# A membrane in a cavity: how the added noise responds to five changes

**Student:** More light gives a larger signal. Why should it ever make a position measurement noisier?

**Lecturer:** Because the light also pushes on the object. Model one mode of a Si₃N₄ membrane as an oscillator of effective mass $m$, angular frequency $\Omega$ and energy damping rate $\gamma$. With time dependence $e^{-i\omega t}$, a force $F$ produces the displacement $x=\chi F$, where

$$\chi(\omega)=\frac{1}{m(\Omega^2-\omega^2-i\gamma\omega)}.$$

Our spectra are symmetrised and two-sided, so a variance is $\int_{-\infty}^{\infty}S\,d\omega/2\pi$. We evaluate them at $\omega>0$.

A displacement from the mean position shifts the cavity frequency by $-Gx$. The cavity has one port, energy decay rate $\kappa$ and no internal loss. Coherent light of power $P$ and angular frequency $\omega_L$ drives it on resonance, giving $\bar n=4P/(\hbar\omega_L\kappa)$ photons. Linearised about this state, the amplitude and phase quadratures obey

$$\dot X=-\frac{\kappa}{2}X+\sqrt\kappa\,X_{\rm in},\qquad \dot Y=-\frac{\kappa}{2}Y+\sqrt{2\bar n}\,Gx+\sqrt\kappa\,Y_{\rm in}.$$

The fluctuating radiation force is $F=\hbar G\sqrt{2\bar n}\,X$, and the output is $Y_{\rm out}=\sqrt\kappa\,Y-Y_{\rm in}$. A homodyne detector of efficiency $\eta\le1$ records $\sqrt\eta\,Y_{\rm out}+\sqrt{1-\eta}\,Y_{\rm v}$. The vacuum noises $X_{\rm in}$, $Y_{\rm in}$ and $Y_{\rm v}$ each have spectrum $1/2$, and their symmetrised cross spectra vanish.

**Student:** Force and detector noise come from one beam. Aren't they correlated? And doesn't the light alter $\chi$?

**Lecturer:** The equation for $X$ contains no $x$, so $\chi$ is unaltered. Fourier transformation gives

$$F=\frac{\hbar G\sqrt{2\bar n\kappa}\,X_{\rm in}}{\kappa/2-i\omega},\qquad Y_{\rm out}=\frac{(\kappa/2+i\omega)Y_{\rm in}+G\sqrt{2\bar n\kappa}\,x}{\kappa/2-i\omega}.$$

The force comes from $X_{\rm in}$ and the detector background from $Y_{\rm in}$ and $Y_{\rm v}$, so they are uncorrelated. The coefficient of $Y_{\rm in}$ has modulus one, so the background has spectrum $1/2$. Dividing it by the squared modulus of the gain for $x$ gives the imprecision:

$$S_{xx}^{\rm imp}=\frac{\kappa^2/4+\omega^2}{4\eta\,G^2\bar n\kappa},\qquad S_{FF}=\frac{\hbar^2G^2\bar n\kappa}{\kappa^2/4+\omega^2}=\frac{16\hbar G^2P}{\omega_L(\kappa^2+4\omega^2)}.$$

Their product is $\hbar^2/4\eta\ge\hbar^2/4$. The noise added to the displacement record is imprecision plus back-action:

$$S_{\rm add}=S_{xx}^{\rm imp}+|\chi|^2S_{FF}=\frac{\hbar|\chi|}{2}\left(\frac{1}{\eta u}+u\right),\qquad u=\frac{2|\chi|S_{FF}}{\hbar}.$$

The bracket equals $2/\sqrt\eta+(\sqrt u-1/\sqrt{\eta u})^2$, which is least at $u=1/\sqrt\eta$. Hence

$$S_{\rm add}\ge\frac{\hbar|\chi|}{\sqrt\eta}\ge\hbar|\chi(\omega)|.$$

The last expression is the standard quantum limit for linear detection with uncorrelated noises.

**Student:** Where is the membrane's own zero-point motion?

**Lecturer:** It comes on top. For a mechanical bath at temperature $T$, independent of the light, the fluctuation–dissipation theorem gives $\hbar\,{\rm Im}\chi\,\coth(\hbar\omega/2k_BT)$. At $T=0$ this is the zero-point noise $S_{\rm zp}=\hbar\,{\rm Im}\chi$. At $\omega=\Omega$ the susceptibility is purely imaginary, so the limit and the zero-point noise share the value

$$S_0=\frac{\hbar}{m\Omega\gamma}.$$

Our baseline is $\omega=\Omega$, $\eta=1$ and $u=1$. Imprecision and back-action then contribute $S_0/2$ each, at the power

$$P_0=\frac{m\Omega\gamma\,\omega_L(\kappa^2+4\Omega^2)}{32G^2}.$$

Assume these model parameters: $m$ = 1.0 × 10⁻¹¹ kg, $\Omega/2\pi$ = 1 MHz, $\gamma/2\pi$ = 1 Hz, $\kappa/2\pi$ = 4 MHz, $G/2\pi$ = 2 MHz/nm and a wavelength of 1000 nm. The model then has $P_0$ = 116 nW, $\bar n$ = 9.31 × 10⁴ and $S_0$ = 2.67 × 10⁻³¹ m²/Hz. Now change one thing at a time, starting from the baseline each time.

## More power

**Student:** I quadruple the power. The imprecision drops to a quarter. Isn't that a gain?

**Lecturer:** We started at the minimum, so a change of either sign raises the sum. The imprecision falls to $S_0/8$, but the back-action grows to $2S_0$, making $17S_0/8$. Quartering the power swaps the two terms and gives the same sum. For $P=(1+\delta)P_0$,

$$\frac{S_{\rm add}}{S_0}=1+\frac{\delta^2}{2(1+\delta)},$$

so a power increase of 10% raises the added noise by 0.45%.

## A narrower cavity resonance

**Student:** Then I keep the incident power and halve $\kappa$. Shouldn't a sharper resonance resolve the position better?

**Lecturer:** It lowers the imprecision, but $\kappa$ cancels from the product of the two noises. The change therefore acts like extra power, and the sum rises. The force noise is multiplied by

$$r=\frac{\kappa^2+4\Omega^2}{\kappa^2/4+4\Omega^2},$$

with $\kappa$ the original rate. Here $r$ = 2.50, and $S_{\rm add}/S_0=(r+1/r)/2$ = 1.45. Lowering the power to $P_0/r$ restores $S_0$: you reach the same limit with less light.

## A lossy detector

**Student:** Suppose $\eta$ falls to $1/2$. Can't I repair that by doubling the power?

**Lecturer:** The lost light has already pushed the membrane. The back-action stays at $S_0/2$ while the imprecision doubles to $S_0$, so the sum rises to $3S_0/2$. Doubling the power restores the imprecision and doubles the back-action, which gives $3S_0/2$ again. The best choice lies between them, at $\sqrt2\,P_0$, and yields $\sqrt2\,S_0$. Loss raises the product of the two noises, so no choice of power undoes it.

## Less mechanical damping

**Student:** Now I halve $\gamma$. Surely weaker damping helps?

**Lecturer:** Neither optical spectrum contains $\gamma$, but the resonant response doubles. The same random force now drives four times the displacement noise, so the sum rises to $S_0/2+2S_0=5S_0/2$. The limit and the zero-point noise both double. Since $u=2$, you must halve the power to reach the new limit, $2S_0$.

**Student:** So the less damped membrane is the worse sensor?

**Lecturer:** That depends on the signal. The squared displacement produced by a resonant external force also quadruples. The added noise referred to force, $S_{\rm add}/|\chi|^2$, therefore falls to $5/8$ of its baseline value at fixed power, and to $1/2$ after the power is halved.

## Another analysis frequency

**Student:** Finally, I leave the apparatus alone and read the spectrum at $\omega=\Omega+\gamma$.

**Lecturer:** The membrane responds less there, so expect less back-action and a smaller sum. With $\epsilon=\gamma/\Omega$,

$$\frac{|\chi(\Omega+\gamma)|^2}{|\chi(\Omega)|^2}=\frac{1}{(2+\epsilon)^2+(1+\epsilon)^2}.$$

The optical spectra change at first order in $\epsilon$, which here is 1.0 × 10⁻⁶. To zeroth order the ratio is $1/5$, and the sum is $S_0/2+S_0/10=3S_0/5$.

**Student:** That is below $S_0$. Haven't I beaten the limit?

**Lecturer:** The limit depends on frequency. To the same order it is now $S_0/\sqrt5$, below your result, and reaching it takes the power $\sqrt5\,P_0$. The zero-point noise has fallen further, to $S_0/5$, because ${\rm Im}\chi=m\gamma\omega|\chi|^2$. Away from resonance $\chi$ has a real part, so $\hbar|\chi|$ exceeds $S_{\rm zp}$.

## The changes compared

**Student:** Do the full expressions give the same answers?

**Lecturer:** Here they are, without expansion in $\epsilon$. Noises are in units of the baseline $S_0$, and the best power minimises $S_{\rm add}$ after the change.

| Change | Imprecision | Back-action | $S_{\rm add}$ | Best $P/P_0$ | Least $S_{\rm add}$ | $S_{\rm zp}$ |
|---|---|---|---|---|---|---|
| None | 0.500 | 0.500 | 1.000 | 1.000 | 1.000 | 1.000 |
| $P\to4P_0$ | 0.125 | 2.000 | 2.125 | 1.000 | 1.000 | 1.000 |
| $\kappa\to\kappa/2$ | 0.200 | 1.250 | 1.450 | 0.400 | 1.000 | 1.000 |
| $\eta\to1/2$ | 1.000 | 0.500 | 1.500 | 1.414 | 1.414 | 1.000 |
| $\gamma\to\gamma/2$ | 0.500 | 2.000 | 2.500 | 0.500 | 2.000 | 2.000 |
| $\omega\to\Omega+\gamma$ | 0.500 | 0.100 | 0.600 | 2.236 | 0.447 | 0.200 |

Power and cavity linewidth trade imprecision against back-action at a fixed product. Detector loss raises that product and lifts the minimum above $\hbar|\chi|$. Damping and analysis frequency change $|\chi|$, and so move the limit itself.

Each best power in the table balances an imprecision that falls as $1/P$ against a back-action that grows as $P$. The figure shows their sum against power for the baseline and for each of the other four changes, with the remaining parameters at their baseline values. Halving $\kappa$ slides the minimum to lower power at the same height $S_0$; detector loss lifts it to $\sqrt2\,S_0$, halving $\gamma$ lifts it to $2S_0$, and reading at $\Omega+\gamma$ lowers it to about $S_0/\sqrt5$.

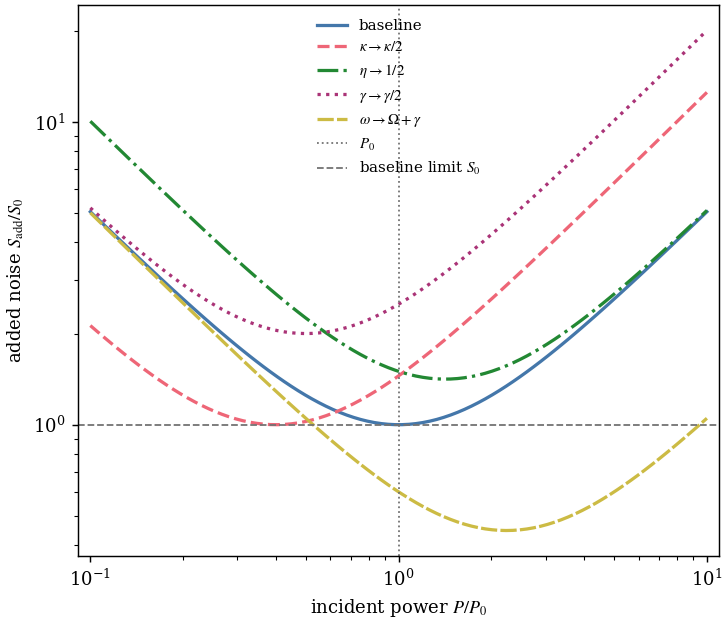

